Hi Noor,

Please don't use the 8-cell root from your 12-point run as the neutrality level. Keep the mesh, but take the root at $m=6$. You can estimate what each choice costs without rerunning anything.

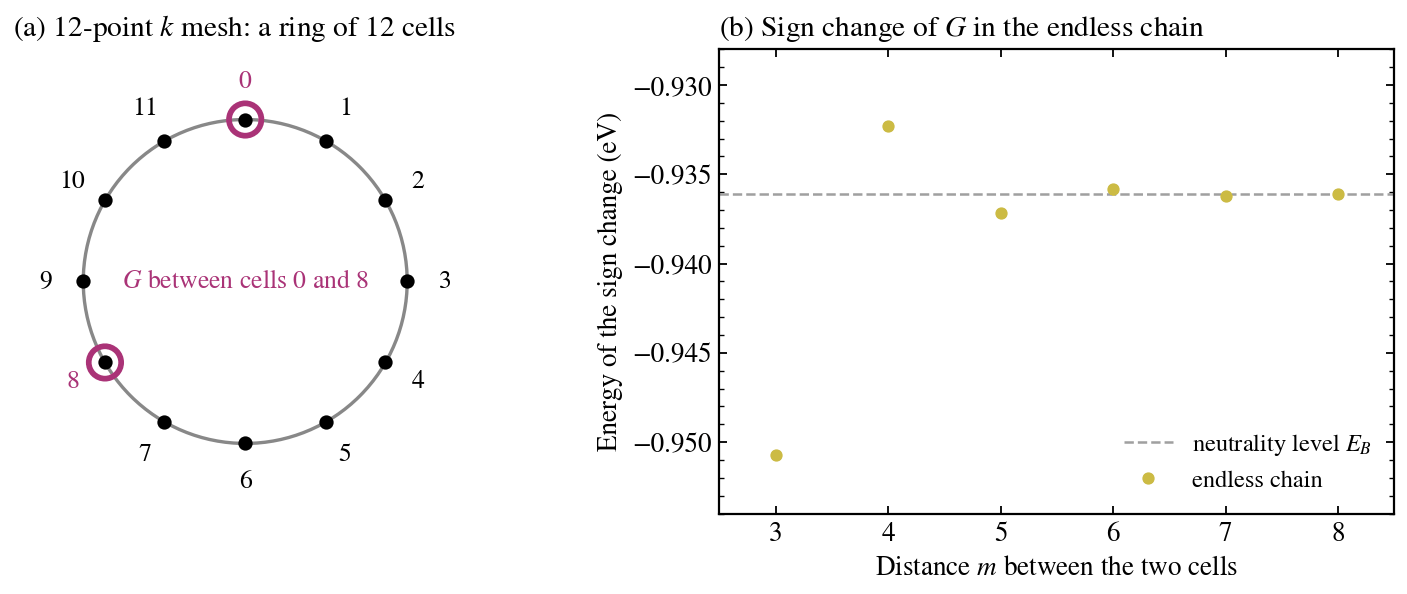

A $k$ mesh closes the chain into a ring, so the cell-integrated Green function $G$ between two cells collects every way round. In panel (a), count the steps from cell 0 to cell 8 along the shorter arc. $G$ decays with distance, so that path dominates, and its length is the $m$ to look up in panel (b), where the points are for the endless chain. Read how far the yellow point there sits from the dashed line, and call that height $h$.

The longer arc adds a small correction. Close to $E_B$, each contribution is nearly a straight line in energy, passing through zero at its own yellow point. Its slope scales as $|\lambda|^m$, where $|\lambda|=0.5625$ is the decay factor per cell at $E_B$ for the slowest wave. The two arcs differ by four cells, so the longer one carries a relative weight of $0.5625^4\approx0.10$. Both lengths are even, so the slopes have the same sign. The endless-chain root at $m=8$ lies practically on the dashed line, so the mesh root becomes the weighted mean

$$E_{\text{mesh}}\approx E_B+\frac{h+0.10\times 0}{1.10}=E_B+\frac{h}{1.10}.$$

Put in your reading of $h$ and you should land within about half a meV of $-0.9327$ eV, which is what the full 12-point sum gives. That is more than 3 meV from $E_B$, although the endless chain at $m=8$ is converged to about 0.02 meV.

Now do the same for cell 6. It sits opposite cell 0, so both arcs are equally long and their contributions vanish at the same energy. The next images are 18 cells away and hardly matter. The mesh should therefore return the yellow point at $m=6$ almost unchanged, and you can see how close that is to the line. On this ring, going from 6 to 8 brings the two cells nearer together and makes the answer worse.

Two conditions if you reuse this. The number of mesh points must be even: on an odd ring the two arcs have opposite parity, and since $G$ alternates in sign with $m$ here, they partly cancel. The slowest wave must also have a real decay factor, as it does in this two-band model chain with second-neighbour hopping. For a real crystal, check that first.

Best,
Tomasi